# The width of layer B

Calculated growth times for avalanches in three layers. The mean carrier number grows as $e^{st}$; electrons and holes share one drift speed $v$ and one ionization coefficient $\alpha$, and leave freely at the contacts. Layer B came without its width $W$ or its speed. Its dashed curve has a steep wall on the left and meets the black one on the right.

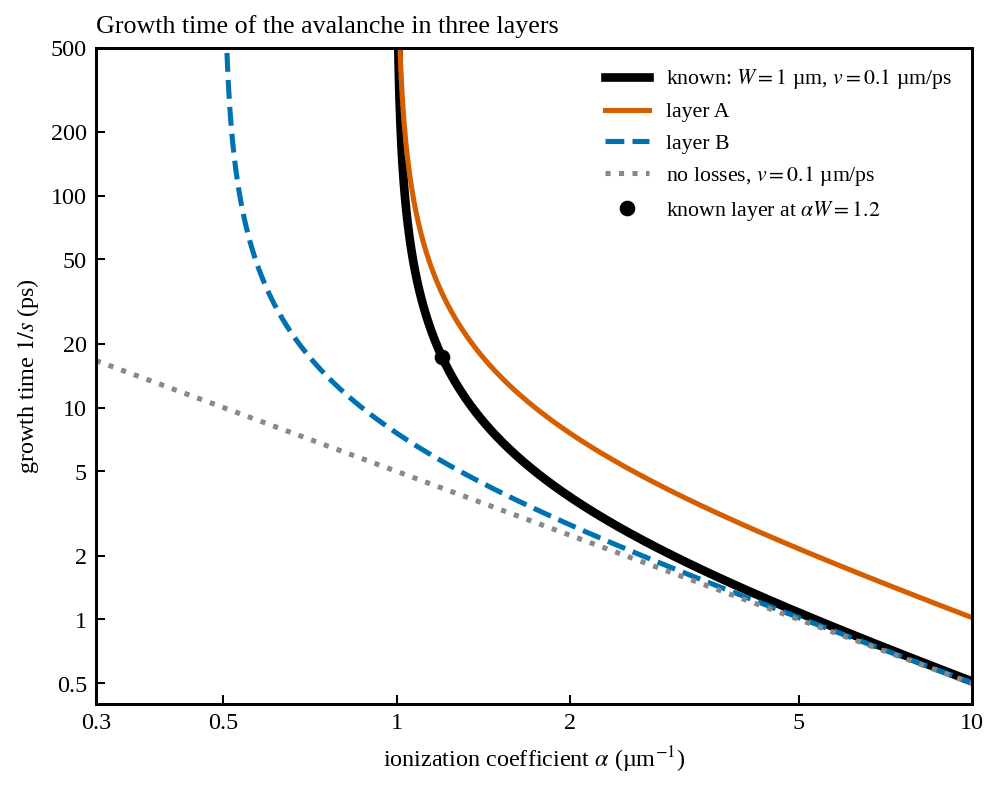

The right side gives the speed. At large $\alpha$, losses at the contacts hardly matter and $1/s\approx1/(2\alpha v)$. Blue and black merge there, so they share $v=0.1$ µm/ps.

The wall gives the width. Growth starts when a pair has on average one child pair, at $\alpha W=1$. Blue's wall stands at half the $\alpha$ of black's, so $W=2$ µm.

Test: at equal $\alpha W$, growth time scales as $W/v$. The black dot has $\alpha W=1.2$ and sits near 17 ps. Its partner on blue belongs at

$$\alpha=\frac{1.2}{2}=0.6\ \text{µm}^{-1},\qquad \frac1s\approx2\times17=34\ \text{ps}.$$

The dashed curve passes through that point.

Straight above the dot, orange has the same height. So this one time can't tell a wide layer from a slow one. The walls can: orange shares black's, so layer A is the slow one.